Dear colleague,

The low-bias on-off ratio of the junction in your polarisation-controlled Schottky diode is governed by one energy ratio: the barrier shift produced by the polarisation, divided by $kT$. Below I derive this ratio, its limits and its crossovers for a model BiFeO₃ diode with an effective screening layer of 0.01 nm at 300 K. All material parameters are assumed, so the numbers belong to the model.

## Premises and barrier shift

The stack is metal, screening layer (thickness $d$, relative permittivity $\varepsilon_i$), n-type ferroelectric film (thickness $L$, background permittivity $\varepsilon_f$) and an ideal back contact. The film is fully depleted. Its fixed donor charge is uniform and does not change on reversal. Let $s=+1$ when the polarisation, of magnitude $P$, points towards the screening layer, and $s=-1$ when it points away.

The layers enter through their capacitances per area, $C_i=\varepsilon_0\varepsilon_i/d$ and $C_f=\varepsilon_0\varepsilon_f/L$. Let $\sigma$ be the part of the metal charge that changes sign with $s$. The corresponding fields, counted from the metal into the film, obey

$$\varepsilon_0\varepsilon_iE_i=\sigma,\qquad \varepsilon_0\varepsilon_fE_f=\sigma+sP,\qquad E_id+E_fL=0 .$$

The last equation is the short-circuit condition. Its solution is

$$\sigma=-\frac{sP}{1+y},\qquad y=\frac{C_f}{C_i}=\frac{\varepsilon_f d}{\varepsilon_i L}.$$

The potential at the film surface therefore moves by $-E_id=s\Delta$, with

$$\Delta=\frac{P}{C_i+C_f}=\frac{Pd}{\varepsilon_0\varepsilon_i}\,\frac{1}{1+y}.$$

A positive potential lowers the electron energy, so the barrier is $\Phi_s=\Phi_0-se\Delta$. Contributions independent of $s$ are contained in $\Phi_0$. Full compensation by the metal is the limit $y\to0$.

Positive donor charge makes the conduction-band edge convex, so its maximum lies at an end of the film. It lies at the screening layer if $\Phi_s$ exceeds the back-contact barrier $\Phi_L$. This sets the window $e\Delta<\Phi_0-\Phi_L$.

## Current ratio

I assume Boltzmann statistics, unit transmission and a carrier mass $m_e$. Thermionic emission then gives

$$J_s=A^*T^2e^{-\Phi_s/kT}\left(e^{eV/kT}-1\right),\qquad A^*=\frac{4\pi e m_ek^2}{h^3}.$$

At $V=0$ the bracket vanishes, so a bias dependence of the barrier does not affect the first derivative. The junction resistance times area is $\rho e^{-sx}$, where

$$x=\frac{e\Delta}{kT},\qquad \rho=\rho_0e^{\Phi_0/kT},\qquad \rho_0=\frac{k}{eA^*T}.$$

The ratio of the low-bias junction currents is

$$R=e^{2x}=\exp\!\left[\frac{2ePd}{\varepsilon_0\varepsilon_i kT}\,\frac{1}{1+y}\right].$$

Let all remaining resistance times area be $r$, unchanged by reversal, and let $g=r/\rho$. The ratio at the terminals is

$$R_m=\frac{g+e^{x}}{g+e^{-x}}=1+\frac{2\sinh x}{g+e^{-x}} .$$

## Dimensional analysis

The quantities $e$, $P$, $C_i$, $C_f$ and $kT$ contain three independent dimensions: charge, length and energy. They form two groups, $eP/(C_ikT)$ and $y=C_f/C_i$. The electrostatics combines them into $x=eP/[C_ikT(1+y)]$, and the series resistance adds $g$. The screening layer enters through $d/\varepsilon_i$ alone, so your low-bias ratio cannot separate $d$ from $\varepsilon_i$.

## Small and large regimes

**Compensation.** For small $y$ (thick film, thin layer, large $\varepsilon_i$ or small $\varepsilon_f$),

$$\Delta=\frac{P}{C_i}(1-y+\dots).$$

For large $y$, reached by raising $d/\varepsilon_i$ at fixed $C_f$, the shift saturates:

$$\Delta=\frac{P}{C_f}\left(1-\frac1y+\dots\right).$$

The crossover is $y=1$, where the shift is half of either asymptote.

**Polarisation.** For small $P$, and hence small $x$,

$$R_m=1+\frac{2x}{1+g}+\frac{2x^2}{(1+g)^2}+\dots$$

For large $x$ at fixed $g$,

$$R_m=\frac{e^{x}}{g}\left[1+\left(g-\frac1g\right)e^{-x}+\dots\right].$$

If $g\ll1$, the law $e^{2x}$ lies between these regimes. It starts near $x=1/2$, where $\ln R=1$, and ends at $x_c=-\ln g$, where $e^{2x}$ meets $e^x/g$. Beyond $x_c$ the exponent grows half as fast with $P$, because the on-state current is set by $r$.

**Series resistance and mean barrier.** For small $r$,

$$R_m=e^{2x}(1-2g\sinh x+\dots).$$

For large $r$,

$$R_m-1=\frac{2\sinh x}{g}\left(1-\frac{e^{-x}}{g}+\dots\right).$$

The two knees lie at $r=\rho e^{-x}$ and $r=\rho e^{x}$. Raising $\Phi_0$ lowers $g$ exponentially and so acts like lowering $r$. The first knee corresponds to $\Phi_0=e\Delta+kT\ln(r/\rho_0)$.

**Temperature.** Keep $P$, the permittivities, $\Phi_0$ and $r$ fixed. On cooling,

$$R_m=e^{2x}\left[1-\frac{r}{\rho_0}e^{-(\Phi_0-e\Delta)/kT}+\dots\right],$$

so the junction law is recovered. On heating, the on-state junction resistance falls to $r$ at

$$T^*=\frac{\Phi_0-e\Delta}{k\,W\!\left[(\Phi_0-e\Delta)/(kT_0)\right]},\qquad T_0=\frac{k}{eA^*r},$$

where $W$ is the principal Lambert function. At $T^*$ the terminal ratio is $(1+e^{2x})/2$. Above it, while $\rho e^x\gg r$, $R_m$ approaches $\rho e^x/r$.

This gives you a test. Plot $\ln R_m$ against $1/kT$: the slope is $2e\Delta$ well below $T^*$ and $\Phi_0+e\Delta+kT$ in the series-limited regime above it. The second slope is the larger one, because $\Phi_0>e\Delta$.

## Numbers for the model diode

The assumed inputs are:

- $P=$ 0.6 C/m², $\varepsilon_i=$ 8, $\varepsilon_f=$ 50 and $L=$ 100 nm
- $\Phi_0=$ 0.6 eV and $\Phi_L=$ 0.2 eV
- $r=$ 0.01 Ω cm²

They give:

| Quantity | Value |
|---|---|
| Compensation parameter $y$ | 6.25 × 10⁻⁴ |
| One-sided shift $\Delta$ | 0.0847 V |
| Barrier change on reversal $2e\Delta$ | 0.169 eV |
| $x$ | 3.27 |
| Junction ratio $R$ | 699 |
| Series parameter $g$ | 3.48 × 10⁻⁴ |
| Terminal ratio $R_m$ | 692 |
| Knees in $r$ | 1.09 and 759 Ω cm² |
| First-knee value of $\Phi_0$ | 0.479 eV |
| $T^*$ | 386 K |

The model diode is in the exponential regime. The condition $\ln R=1$ would require 1960 K, above $T^*$, so heating meets the series knee first.

To locate the other crossovers, solve $P=\Delta(C_i+C_f)$ for one parameter and hold the rest at the values above:

| Boundary | $\Delta$ (V) | $P$ (C/m²) | $d$ (nm) | $\varepsilon_i$ |
|---|---|---|---|---|
| $\ln R=1$ | 0.0129 | 0.0916 | 0.00153 | 52.4 |
| Series knee | 0.206 | 1.46 | 0.0243 | 3.29 |
| End of window | 0.400 | 2.84 | 0.0474 | 1.69 |

The compensation crossover $y=1$ lies at $d=$ 16 nm if $d$ is varied. There $\Delta=P/(2C_f)$, which stays inside the window only for $P<2C_f(\Phi_0-\Phi_L)/e=$ 0.00354 C/m². The assumed polarisation is larger, so increasing $d$ ends the barrier model before the shift saturates. If $L$ is varied instead, $y=1$ lies at 0.0625 nm, a formal length of the continuum model.

The polarisation $P$ is varied in the figure, which shows the terminal ratio $R_m$ with its two limiting laws at $T=$ 300 K, $d=$ 0.01 nm and $r=$ 0.01 Ω cm², the other inputs being those listed above. $R_m$ follows the junction law $e^{2x}$ at first and bends over to $e^x/g$ around the series knee at $P=$ 1.46 C/m². Beyond the knee its slope on the logarithmic scale is half as large.

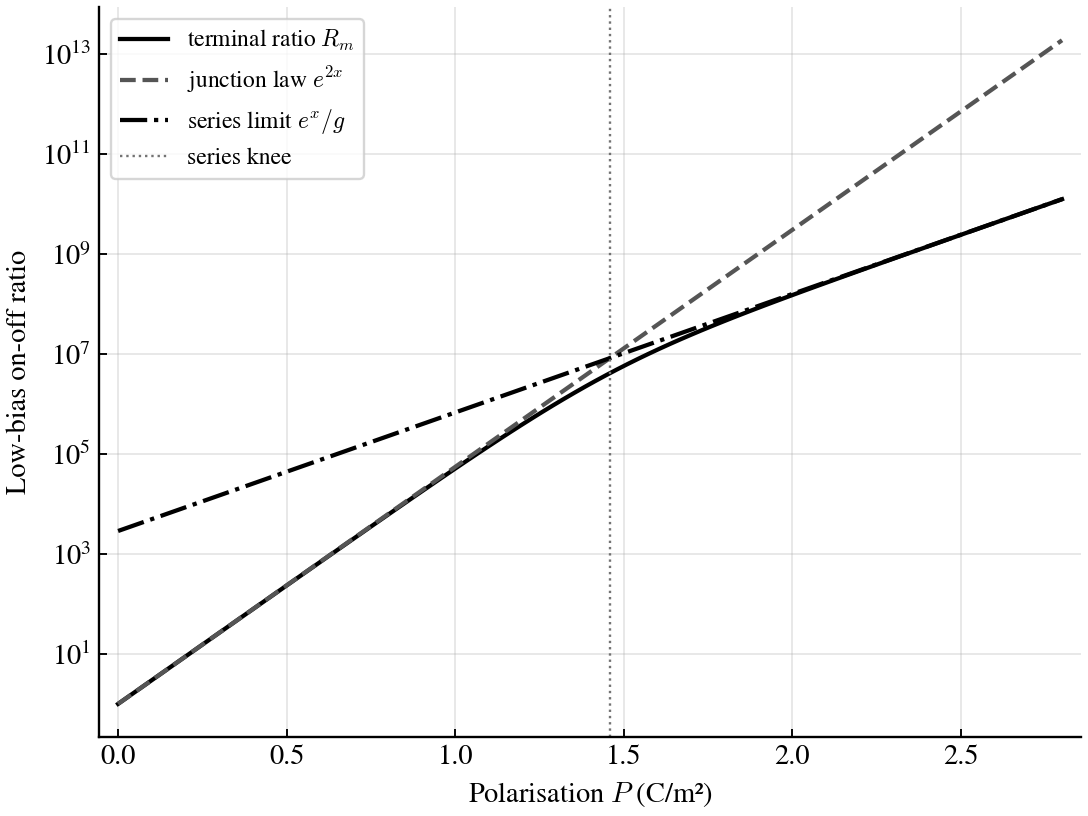

The sensitivity of the junction ratio to the layer thickness is

$$\frac{\partial\ln R}{\partial\ln d}=\frac{2x}{1+y}.$$

Here this equals 6.54. To first order, a relative error in $d/\varepsilon_i$ is multiplied by that factor in the predicted junction ratio.